# High-dose implant profile with local swelling

An implanted ion that stays in the target adds volume where it stops. The layer at that point then gets thicker, and material below it ends up deeper under the surface. This page solves a model with one stopping window by counting ions. It then derives the profile for a general range distribution and shows that the two agree.

## Premises and conventions

- The depth $x$ is measured from the instantaneous surface, positive into the target. The surface stays at $x=0$ while it moves outward in the laboratory.
- The fluence $\Phi$ is the number of implanted ions per unit area. All ions stop in the target, and sputtering is absent.
- Each ion adds the same volume $w$ at its stopping point. The lateral area is fixed, so the added volume appears as thickness.
- Ions do not move relative to the surrounding material after they stop. The target contains none of the implanted species at the start.
- The range distribution $f(x)$, measured from the moving surface, does not change with fluence. Its cumulative form is $F(x)=\int_0^x f(x')\,dx'$, with $F\to1$ at large depth.
- The concentration $n(x)$ is the number of implanted ions per unit of present, swollen volume.

## The one-window model

Let every ion stop between the depths $a$ and $b=a+L$, with equal probability per unit depth:

$$
f(x)=\begin{cases}1/L, & a<x<b\\ 0, & \text{otherwise.}\end{cases}
$$

There are three regions: a cap above the window, the window itself, and the material below it.

**Cap, $0<x<a$.** No ions stop here and no volume is added between this material and the surface. The cap keeps its depth and stays free of implanted ions.

**Window, $a<x<b$.** Take a slice of the window with fixed thickness $\delta$. During a fluence step $d\Phi$ it receives $(\delta/L)\,d\Phi$ ions per unit area. These ions add the thickness $w(\delta/L)\,d\Phi$, so the same thickness of material must leave the slice, net of what enters from above. If the concentration is uniform across the window, the net loss is $n\,w(\delta/L)\,d\Phi$ ions per unit area. Hence

$$
\frac{dn}{d\Phi}=\frac{1-wn}{L}.
$$

This rate is the same for every slice, and the starting value $n=0$ is uniform, so the concentration stays uniform. With the swelling parameter $s=w\Phi/L$, the solution is

$$
n_{\text{win}}(\Phi)=\frac{1}{w}\left(1-e^{-s}\right).
$$

**Below the window, $x>b$.** A slice that leaves the window at fluence $\Phi_e$ receives no more ions, so its concentration is frozen at $n_{\text{win}}(\Phi_e)$. Every later ion stops above it and pushes it down by $w$ per unit fluence. At the final fluence its depth is

$$
x=b+w(\Phi-\Phi_e).
$$

Solving for $\Phi_e$ and inserting it into the window solution gives

$$
n(x)=\frac{1}{w}\left[1-e^{-s+(x-b)/L}\right],\qquad b<x<b+w\Phi .
$$

Deeper than $b+w\Phi$ lies material that was already below the window at the start. It contains no implanted ions.

**Ion count.** The window holds $L(1-e^{-s})/w$ ions per unit area. The integral over the tail is

$$
\int_b^{b+w\Phi}n\,dx=\Phi-\frac{L}{w}\left(1-e^{-s}\right).
$$

The sum is $\Phi$, as it must be when no ion is lost.

## Numbers for an oxygen implant into silicon

The conditions are 200 keV oxygen ions and a fluence of 10¹⁸ cm$^{-2}$. The energy enters through two assumed parameters of a model silicon target: a mean range of 450 nm and a range standard deviation of 100 nm. The added volume per oxygen atom is also assumed, $w=$ 0.0125 nm$^3$. The results below therefore belong to this model.

A uniform distribution of width $L$ has variance $L^2/12$. The window with the assumed mean and standard deviation thus has $L=\sqrt{12}$ times the standard deviation:

- window width $L=$ 346 nm
- window top $a=$ 277 nm
- window bottom $b=$ 623 nm
- total added thickness $w\Phi=$ 125 nm
- swelling parameter $s=$ 0.361

The concentration in the window is 2.42 × 10²² cm$^{-3}$. Without swelling, the same fluence spread over the same window would give $\Phi/L=$ 2.89 × 10²² cm$^{-3}$. The ratio of the two is

$$
\frac{n_{\text{win}}}{\Phi/L}=\frac{1-e^{-s}}{s},
$$

which is 0.839 here. This ratio is also the fraction of the implanted ions still inside the window. The remaining fraction, 0.161, has been pushed into the tail.

Compared with the profile without swelling, the swollen profile is lower inside the window and continues below it as a tail. Both are plotted against depth for the same window, at a fluence of 10¹⁸ cm$^{-2}$ and with $w=$ 0.0125 nm$^3$ for the swollen case. The tail starts at the window concentration and falls to zero at 748 nm.

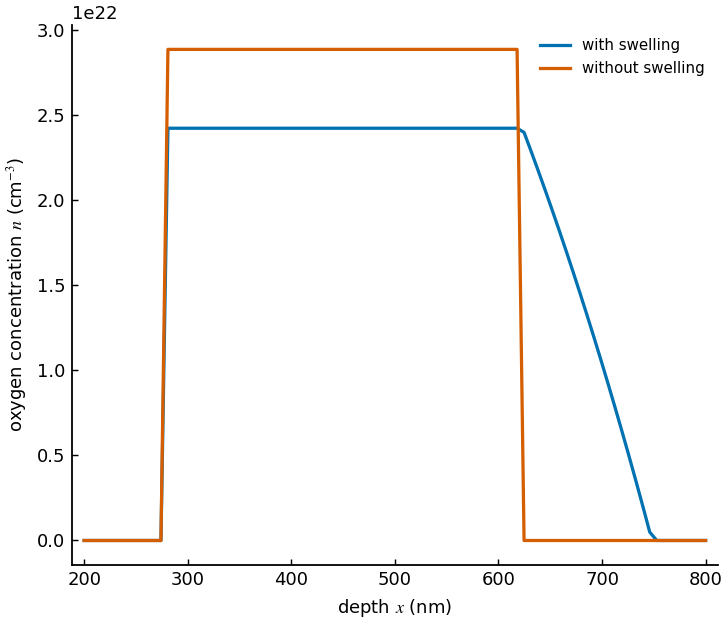

## The general statement

Now let $f$ be any bounded range distribution. The derivation follows a thin layer of the original target from its initial depth $x_0$ to its present depth $x$.

**Step 1: motion of a layer.** During $d\Phi$, the number of ions stopping between the surface and depth $x$ is $F(x)\,d\Phi$ per unit area. They add the thickness $wF(x)\,d\Phi$ above the layer, so

$$
\frac{dx}{d\Phi}=wF(x).
$$

Where $F(x)>0$, separating the variables gives

$$
\int_{x_0}^{x}\frac{dx'}{F(x')}=w\Phi .
$$

**Step 2: existence of the initial depth.** Let $a$ be the largest depth at which $F=0$. Because $f$ is bounded by some $f_{\max}$, $F(x')\le f_{\max}(x'-a)$ for $x'>a$. The integral therefore grows without limit as $x_0\to a$, and it falls continuously to zero as $x_0\to x$. Each depth $x>a$ has one initial depth $x_0$ between $a$ and $x$. Layers with $F(x)=0$ do not move relative to the surface and have $n=0$.

**Step 3: stretching of a layer.** Compare two neighbouring layers at the same fluence. Differentiating the integral relation at fixed $\Phi$ gives

$$
\frac{dx}{F(x)}-\frac{dx_0}{F(x_0)}=0,
\qquad\text{so}\qquad
\frac{dx_0}{dx}=\frac{F(x_0)}{F(x)} .
$$

**Step 4: concentration.** The material between the two layers had thickness $dx_0$ and now has thickness $dx$. It contains $n\,dx$ ions per unit area, and each has added $w$. Thus $dx-dx_0=wn\,dx$, and

$$
\boxed{\,n(x)=\frac{1}{w}\left[1-\frac{F(x_0)}{F(x)}\right],\qquad \int_{x_0}^{x}\frac{dx'}{F(x')}=w\Phi\,}
$$

Two consequences follow.

1. **Ion count.** Integrating Step 4 from $a$ to a large depth $X$ gives $[X-x_0(X)]/w$. At depths where $F\to1$, the integral relation becomes $X-x_0=w\Phi$, so the count is $\Phi$. The surface has risen by $w\Phi$ relative to this deep material.
2. **Low fluence.** Let $f$ be continuous near $x$. By the mean value theorems, $x-x_0=w\Phi F(\xi)$ and $F(x)-F(x_0)=f(\eta)(x-x_0)$, with $\xi$ and $\eta$ between $x_0$ and $x$. Therefore $n=\Phi f(\eta)F(\xi)/F(x)$, and $n/\Phi\to f(x)$ as $\Phi\to0$.

## Comparison with the window

For the window, $F(x)=(x-a)/L$ between $a$ and $b$, and $F(x)=1$ below $b$.

**Present depth inside the window.** The integral relation is

$$
L\ln\frac{x-a}{x_0-a}=w\Phi,
$$

so $F(x_0)/F(x)=e^{-s}$. The general statement returns $n=(1-e^{-s})/w$, the same value at every depth in the window.

**Present depth in the tail.** For $b<x<b+w\Phi$, the initial depth lies inside the window. The integral has one part on each side of $b$:

$$
L\ln\frac{L}{x_0-a}+(x-b)=w\Phi .
$$

Hence $F(x_0)=e^{-s+(x-b)/L}$ and $F(x)=1$. This returns the frozen tail.

**Present depth below the tail.** Both cumulative values are 1, so $n=0$.

The general statement thus reproduces the direct count in all regions. For the oxygen model, four depths give:

| Position | $x$ (nm) | $x_0$ (nm) | $F(x_0)$ | $F(x)$ | $n$ (cm$^{-3}$) |
|---|---:|---:|---:|---:|---:|
| window centre | 450 | 398 | 0.349 | 1/2 | 2.42 × 10²² |
| window bottom | 623 | 518 | 0.697 | 1 | 2.42 × 10²² |
| middle of tail | 686 | 566 | 0.835 | 1 | 1.32 × 10²² |
| end of tail | 748 | 623 | 1 | 1 | 0 |

The first two rows have different initial depths but the same ratio $F(x_0)/F(x)$. That is why their concentrations are equal.

## How far the mean depth moves

The mean depth of the implanted ions follows from integrating $x\,n(x)$ over the window and the tail and dividing by $\Phi$:

$$
\langle x\rangle=a+L\left[\frac{s}{2}+\frac{1-e^{-s}}{2s}\right].
$$

As $s\to0$ this becomes $a+L/2$, the mean range. The first correction is $sL/4=w\Phi/4$. For the oxygen model, $\langle x\rangle=$ 485 nm, compared with the mean range of 450 nm. The profile is deeper although the range distribution has not changed, because later ions add material above earlier ones.

## Condition for staying below oxide saturation

Let $N_0$ be the initial number of silicon atoms per unit volume. Silicon atoms are conserved in each layer, so stretching reduces their density to

$$
N_{\text{Si}}=N_0\frac{dx_0}{dx}=N_0(1-wn).
$$

The local number of oxygen atoms per silicon atom is

$$
r=\frac{n}{N_0(1-wn)} .
$$

It increases with $n$, so its largest value occurs in the window, where

$$
r_{\text{win}}=\frac{e^{s}-1}{wN_0}.
$$

Define saturation as $r=2$, the composition of SiO$_2$. The window reaches it at

$$
\Phi_{\text{sat}}=\frac{L}{w}\ln(1+2wN_0).
$$

With an assumed $N_0=$ 5 × 10²² cm$^{-3}$, the model gives $r_{\text{win}}=$ 0.695 at the stated fluence and $\Phi_{\text{sat}}=$ 2.25 × 10¹⁸ cm$^{-2}$. The stated fluence is below this limit, so the whole profile lies below saturation.

## A smooth distribution as a second check

To use the general statement with another distribution, find a function $G$ with $G'(x)=1/F(x)$. The initial depth then obeys $G(x_0)=G(x)-w\Phi$.

Take $F(x)=1-e^{-x/\lambda}$, where $\lambda$ is the mean range. One choice is

$$
G(x)=\lambda\ln\left(e^{x/\lambda}-1\right).
$$

With $\sigma=w\Phi/\lambda$, this gives $e^{x_0/\lambda}-1=e^{-\sigma}(e^{x/\lambda}-1)$, and the profile is

$$
n(x)=\frac{1}{w}\,\frac{e^{\sigma}-1}{e^{\sigma}-1+e^{x/\lambda}} .
$$

It can be checked without following layers. At fixed depth, ions arrive at the rate $f$ per unit fluence, while the moving material carries the flux $wFn$ downward. The balance is

$$
\frac{\partial n}{\partial\Phi}=f-\frac{\partial}{\partial x}\left(wFn\right).
$$

The profile above satisfies this equation and starts from $n=0$. Inside the window of the one-window model, $f=\partial F/\partial x=1/L$ and $n$ is uniform, so the same balance reduces to $dn/d\Phi=(1-wn)/L$.

## Exercise

**Problem.** A thin marker layer without volume of its own lies at the window centre before the oxygen implant. Where is it after the stated fluence, and at what fluence does it leave the window?

**Solution.** The marker starts at $x_0=a+L/2$. Inside the window, $x-a=(x_0-a)e^s$, so

$$
x=a+\frac{L}{2}e^s .
$$

The model gives 525 nm, which is still above the window bottom. The marker reaches $b$ when $e^s=2$, at the fluence $\Phi=(L/w)\ln2=$ 1.92 × 10¹⁸ cm$^{-2}$.